Can I create dipolar order with two pulses of the same phase?

I model the protons in polyethylene as like spins 1/2 with a Gaussian free induction decay (FID), G(t) = exp(−M₂t²/2), and an assumed second moment M₂ = 2.5 × 10¹⁰ s⁻². The Larmor frequency is 300 MHz and the lattice is at 300 K. The dipolar Hamiltonian is symmetric about the field, so can I run the Jeener-Broekaert sequence as (π/2)x – τ – (π/4)x, without a phase shift? How cold does the dipolar reservoir get, and what does a read pulse show?

Answer

Equal phases create no dipolar order. Here is a wrong derivation that says otherwise, followed by its repair.

Conventions

Work on resonance in the rotating frame, with energies in angular frequency units. Pulses are instantaneous, and θx means P = exp(iθIx). With sums over pairs and couplings bᵢⱼ, define

Ha = Σ bᵢⱼ(3IᵢaIⱼa − Iᵢ·Iⱼ) for a = x, y, z,
Ka = 3Σ bᵢⱼ(IᵢaIⱼz + IᵢzIⱼa) for a = x, y.

The secular dipolar Hamiltonian is H = Hz. Put N = Tr Iz² and D² = Tr H²/N.

At high temperature the density matrix is proportional to 1 + σ. Take ω₀ ≫ D and keep the Zeeman term of the initial state, σ = β_L ω₀ Iz, where β = ħ/(k_B T). The (π/2)x pulse turns Iz into Iy, which evolves into Iy(τ) = exp(−iHτ) Iy exp(iHτ). The FID is G(τ) = Tr[Iy Iy(τ)]/N, an even function.

Assume that after the second pulse P the spins settle, before spin-lattice relaxation acts, into σ = m β_L ω₀ Iz − β_D H. Conservation of Tr(Hσ) and Tr(Izσ) gives

β_D/β_L = −(ω₀/ND²) Tr[P†HP Iy(τ)],  (1)
m = Tr[P†IzP Iy(τ)]/N.

The wrong attempt

For a second pulse θx, P†IzP = cosθ Iz − sinθ Iy, so

P†HP = cos²θ Hz + sin²θ Hy − sinθ cosθ Ky.

A rotation by π about z preserves Hx, Hy and Hz but reverses Iy(τ), so the first two terms drop out of (1). Now argue, wrongly: "Ky is the commutator of H with a transverse spin component, and x and y are equivalent, so its trace gives the slope of the FID":

Tr[Ky Iy(τ)] = N G′(τ).  (2, wrong)

Then β_D/β_L = (ω₀/D²) sinθ cosθ G′(τ). With θ = π/4, τ = 1/√M₂ and D² = M₂/3 (shown below), this predicts a dipolar temperature of −27.7 mK, which is wrong.

The symptom

A rotation by π about x commutes with H and with both x pulses, yet reverses the initial Iz. The final dipolar energy is linear in the initial σ, so it equals its own negative. It vanishes for every τ and θ, which contradicts the prediction.

The faulty line

It is (2). For any fixed operator A, the derivative of Tr[A Iy(τ)] is Tr(i[H, A] Iy(τ)), and the commutators are

i[H, Iy] = Kx,  i[H, Ix] = −Ky.

Thus Ky measures the slope of Tr[Ix Iy(τ)]. That trace is zero, because a rotation by π about y reverses Ix and preserves Iy(τ). The first pulse has broken the equivalence of x and y. The correct statements are

Tr[Ky Iy(τ)] = 0,  Tr[Kx Iy(τ)] = N G′(τ).  (3)

The mended derivation

To bring in Kx, use (π/2)x – τ – θy. Now P†IzP = cosθ Iz + sinθ Ix, so m = 0 and

P†HP = cos²θ Hz + sin²θ Hx + sinθ cosθ Kx.

Equations (1) and (3) give

β_D/β_L = −(ω₀/D²) sinθ cosθ G′(τ),

which is largest at θ = π/4 and at the steepest descent of the FID.

Adiabatic demagnetization in the rotating frame (ADRF) conserves Tr σ² and so yields β_D/β_L = ω₀/D. Relative to it, the efficiency is η = −sin2θ G′(τ)/(2D).

Each pair contributes to Tr Kx² and Tr H² in the ratio 18 to 6, so M₂ = Tr Kx²/N = 3D². The Gaussian is steepest at τ = 1/√M₂, where G′ = −√(M₂/e). Hence

η(max) = ½√(3/e) = 0.525.

A read pulse φy turns −β_D H into terms in Hz and Hx, which give no transverse signal, plus β_D sinφ cosφ Kx. It also turns Iz into cosφ Iz − sinφ Ix. A time t later, in units of the full equilibrium FID amplitude β_L ω₀N, the signals are

Sy = −[β_D/(2β_L ω₀)] sin2φ G′(t),
Sx = −m sinφ G(t).

The dipolar signal follows the slope of the FID, in quadrature with the Zeeman signal.

The size of the error

For your model, D/2π = 14.5 kHz and the best delay is 6.32 μs. Take θ = φ = π/4.

The plot below shows the efficiency η, the ratio of β_D to its ADRF value, against the delay τ for θ = π/4 and M₂ = 2.5 × 10¹⁰ s⁻². With quadrature pulses η follows −G′(τ) and peaks at 0.525 for τ = 6.32 μs, where the FID is steepest. For in-phase pulses the wrong attempt predicts the mirror image of that curve, whereas the true η is zero at every delay.

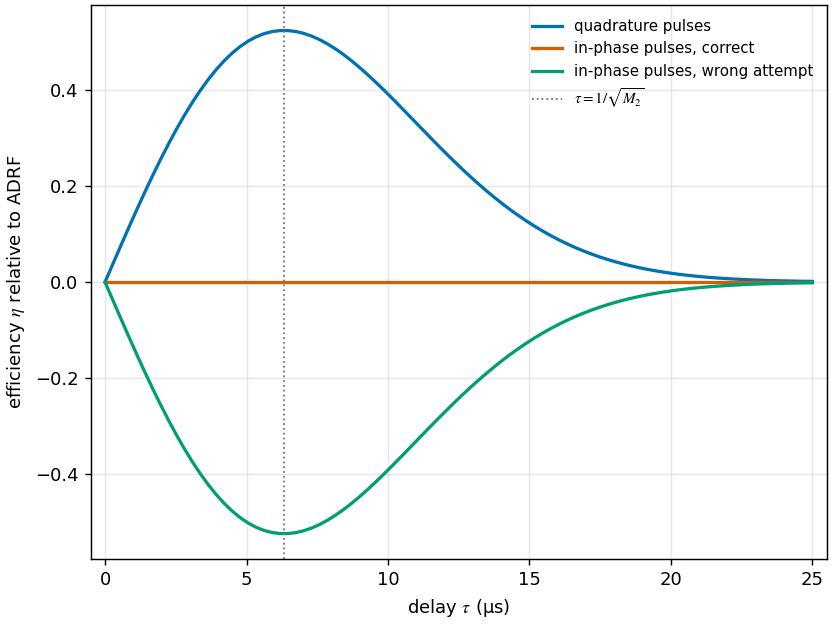

With quadrature pulses, β_D/β_L = 1.08 × 10⁴, a dipolar temperature of 27.7 mK. Sy starts at zero and peaks at 3/(4e) = 0.276 at t = 6.32 μs, while Sx = 0.

With in-phase pulses, the wrong attempt promises the same magnitudes with the opposite sign. The true values are β_D = 0 and Sy = 0, so the error is the entire predicted effect. This sequence stores Zeeman order instead, m = −sinθ G(τ) = −0.429, and the read pulse shows an ordinary FID, Sx = 0.303 G(t).